# Two chlorine doses for a saturation rate constant

**Student:** I want the rate constant of a chlorination curve on germanium. I have two runs, and the chlorine dose cannot last longer than $t_m$. Why shouldn't I put one run at $t_m$ and the other at one time constant?

**Lecturer:** Let us decide that with the smallest model. Its surface has one kind of site with two states, bare and chlorinated. At fixed chlorine pressure and temperature, a bare site is chlorinated at the rate $k$, independently of its neighbours, and nothing desorbs. The coverage obeys $d\theta/dt=k(1-\theta)$ with $\theta(0)=0$. A removal step strips the chlorinated sites, etches nothing else and leaves a bare surface. The etch per cycle is then proportional to the coverage:

$$E(t)=E_{\max}\left(1-e^{-kt}\right).$$

Both $E_{\max}$ and $k$ are unknown. Each reading has an independent Gaussian error with the same standard deviation $\sigma$.

**Student:** You still have to say what makes one pair of doses better than another.

**Lecturer:** Take $\ln E_{\max}$ and $\ln k$ as the parameters, and write a dose as $u=kt$. The derivatives of $E$ with respect to these parameters are $E_{\max}f(u)$ and $E_{\max}h(u)$, where

$$f(u)=1-e^{-u},\qquad h(u)=u\,e^{-u}.$$

With the column vector $v=(f,h)^T$, the Fisher information matrix for doses $u_i$ is

$$M=\frac{E_{\max}^2}{\sigma^2}\sum_i v(u_i)\,v(u_i)^T .$$

To first order in the errors, $M^{-1}$ is the covariance of the fitted parameters. Their error ellipse, $\delta^TM\delta\le1$ for a parameter deviation $\delta$, has the area $\pi/\sqrt{\det M}$. A design is called D-optimal when it maximises $\det M$, and so minimises this area. For two doses $0<x<y\le X$, with $X=kt_m$,

$$\det M=\frac{E_{\max}^4}{\sigma^4}\,D(x,y)^2,\qquad D(x,y)=f(y)h(x)-f(x)h(y).$$

**Student:** Now I doubt my own long dose. Far out on the plateau $h$ tends to zero, so the reading loses its sensitivity to $k$.

**Lecturer:** That reading separates $E_{\max}$ from $k$. Factor the determinant:

$$D(x,y)=f(x)f(y)\,[g(x)-g(y)],\qquad g(u)=\frac{h(u)}{f(u)}=\frac{u}{e^u-1}.$$

The derivative of $g$ has the numerator $e^u(1-u)-1$, which is negative for $u>0$ because $1-u<e^{-u}$. At fixed $x$, both $f(y)$ and $g(x)-g(y)$ are therefore positive and increase with $y$. Whatever the short dose is, the long one belongs at $y=X$.

**Student:** And the short one belongs at $x=1$, because $h$ peaks there.

**Lecturer:** That maximises the first term of $D$ and ignores the second. Differentiate both:

$$\frac{\partial D(x,X)}{\partial x}=e^{-x}f(X)\,[\,1-x-g(X)\,].$$

The bracket changes sign once, from positive to negative. Since $D$ vanishes at $x=0$ and at $x=X$, this maximum lies between them. The best pair is $t_m$ and $t_*$, with

$$\boxed{\,x_*=kt_*=1-\frac{X}{e^X-1}\,}$$

Substituting $x_*+g(X)=1$ gives the maximum in closed form:

$$D_*=f(X)\left[e^{-x_*}-g(X)\right].$$

**Student:** So one time constant is simply wrong?

**Lecturer:** It is a limit of this result. When the plateau is accessible, $X\to\infty$, we have $g(X)\to0$ and $t_*\to1/k$. At any finite $X$ the short dose is below $1/k$. For $X\to0$, the expansion $g=1-X/2+\dots$ gives $t_*\to t_m/2$.

A dose of one time constant also follows if $E_{\max}$ is known beforehand. A reading then carries the information $(E_{\max}/\sigma)^2h(u)^2$ about $\ln k$. Since $h'=(1-u)e^{-u}$, the best dose for both runs is $1/k$ if that is allowed, and $t_m$ otherwise.

**Student:** Show me that the difference matters.

**Lecturer:** Let the dose limit be $t_m$ = 3 s. For the model germanium surface, assume $k$ = 0.5 s⁻¹, $E_{\max}$ = 0.2 nm and $\sigma$ = 0.002 nm, so that the numbers which follow belong to this model. Then $X$ = 1.50, and the longest dose reaches 77.7% of the plateau. The formula gives $x_*$ = 0.569, or $t_*$ = 1.14 s, against $1/k$ = 2 s.

The diagonal of $M^{-1}$ gives the relative standard errors:

$$\frac{\sigma_k}{k}=\frac{\sigma}{E_{\max}}\frac{\sqrt{f(x)^2+f(X)^2}}{D(x,X)},\qquad \frac{\sigma_{E_{\max}}}{E_{\max}}=\frac{\sigma}{E_{\max}}\frac{\sqrt{h(x)^2+h(X)^2}}{D(x,X)}.$$

Here are three designs, each with its long dose at $t_m$.

| Design | Short dose (s) | Ellipse area relative to optimum | Error of $k$ (%) | Error of $E_{\max}$ (%) |
|---|---|---|---|---|
| D-optimal | 1.14 | 1 | 8.47 | 4.42 |
| One time constant | 2 | 1.41 | 13.5 | 6.70 |
| Smallest error of $k$ | 1.00 | 1.01 | 8.38 | 4.35 |

Your choice gives larger errors for both parameters than the D-optimal pair.

**Student:** But your third row beats your optimum for $k$, and $k$ is what I asked for.

**Lecturer:** It answers a different criterion, and I found it by minimising $\sigma_k$ numerically. At $x_*$ the denominator $D$ is stationary, while the numerator of $\sigma_k$ grows with $x$. Beyond $x_*$ the denominator falls as well, so the minimum of $\sigma_k$ lies below $x_*$. Even for $X\to\infty$ it lies at $x$ = 0.844, because a measured plateau carries an error of its own. In our example the D-optimal pair gives an error of $k$ that is 1.01 times the minimum.

The plot below shows the ellipse area and the error of $k$ against the short dose, each divided by its own minimum, for $k$ = 0.5 s⁻¹ and the long dose at $t_m$ = 3 s. The two minima are shallow and close together, at $t_*$ = 1.14 s for the area and at 1.00 s for the error, so either dose serves both criteria well. One time constant lies on the rising flank of both curves, where the area is 1.41 times its minimum and the error of $k$ is 1.61 times its own.

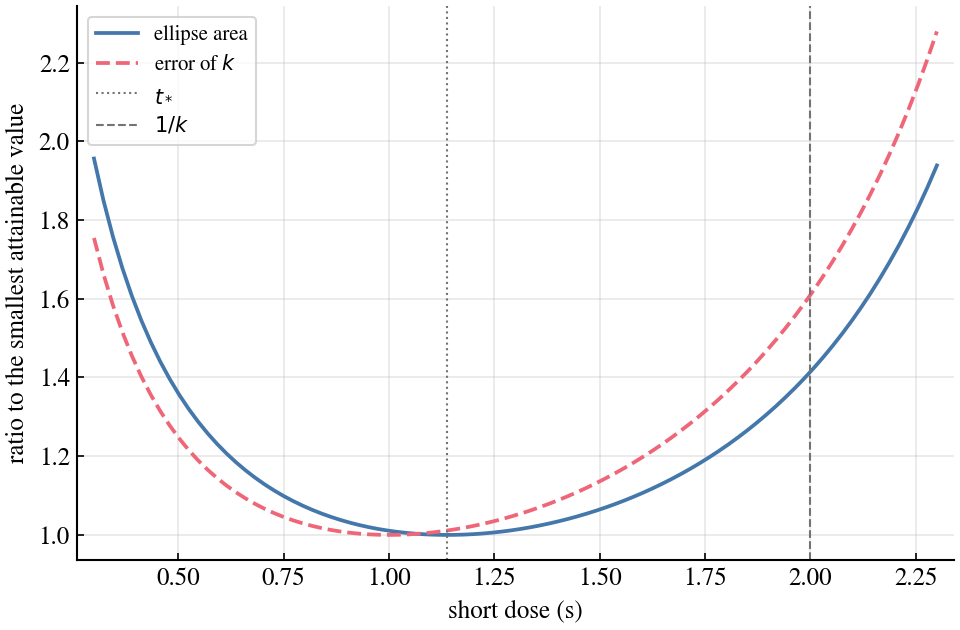

**Student:** There is also a circle in the argument. To choose $t_*$, I need the $k$ that I am trying to measure.

**Lecturer:** The design is local, meaning optimal for the value of $k$ that you put in. We can compute the cost of a wrong guess. Keep the two planned times and evaluate $D$ at the true rate. If that rate is half the guess, the ellipse area is 1.01 times the smallest attainable at that rate. If it is twice the guess, the factor is 1.06.

**Student:** Two readings for two unknowns is a special case. With $N$ runs I would spread the doses along the curve.

**Lecturer:** Then let us compare the small model with the general problem. Expand the sensitivity at any dose in those of our pair:

$$v(u)=\ell_1(u)\,v(x_*)+\ell_2(u)\,v(X),\qquad \ell_1=\frac{D(u,X)}{D_*},\quad \ell_2=\frac{D(x_*,u)}{D_*}.$$

The function $q=\ell_1^2+\ell_2^2-1$ is a combination of $1$, $e^{-u}$, $ue^{-u}$, $e^{-2u}$, $ue^{-2u}$ and $u^2e^{-2u}$. By the zero-counting theorem for real exponential polynomials, a nonzero combination of these six functions has at most five real zeros, counted with multiplicity. We can locate four:

- One is at negative $u$, since $q(0)=-1$ and $q\to+\infty$ as $u\to-\infty$.
- Two are at $x_*$, where $\ell_1=1$, $\ell_1'=0$ and $\ell_2=0$.
- One is at $X$, where $q$ is rising, because $\ell_1=0$, $\ell_2=1$ and $\ell_2'>0$.

Thus $q$ is negative at $0$ and just below $X$. A positive stretch between them would need two more zeros, making six. Hence $\ell_1^2+\ell_2^2\le1$ for every allowed dose.

**Student:** That bounds a single reading. How does it bound the determinant?

**Lecturer:** Put $\ell=(\ell_1,\ell_2)^T$ and $L=\sum_i\ell(u_i)\ell(u_i)^T$. The two eigenvalues of $L$ are nonnegative, and their sum, the trace, is at most $N$. Their product is therefore at most $N^2/4$, and

$$\det M=\frac{E_{\max}^4}{\sigma^4}\,D_*^2\det L\le\frac{E_{\max}^4}{\sigma^4}\,\frac{N^2D_*^2}{4}.$$

For even $N$, placing half the runs at $t_*$ and half at $t_m$ makes $L$ equal to $N/2$ times the unit matrix, which attains the bound. In our model, four runs at $t_m/4$, $t_m/2$, $3t_m/4$ and $t_m$ give an ellipse 1.24 times as large in area as two runs at each of $t_*$ and $t_m$.

The proof used the form of $E(t)$, the dose limit and the equal independent Gaussian errors. Under those premises, repeating the pair from the two-reading model is D-optimal for any even number of runs.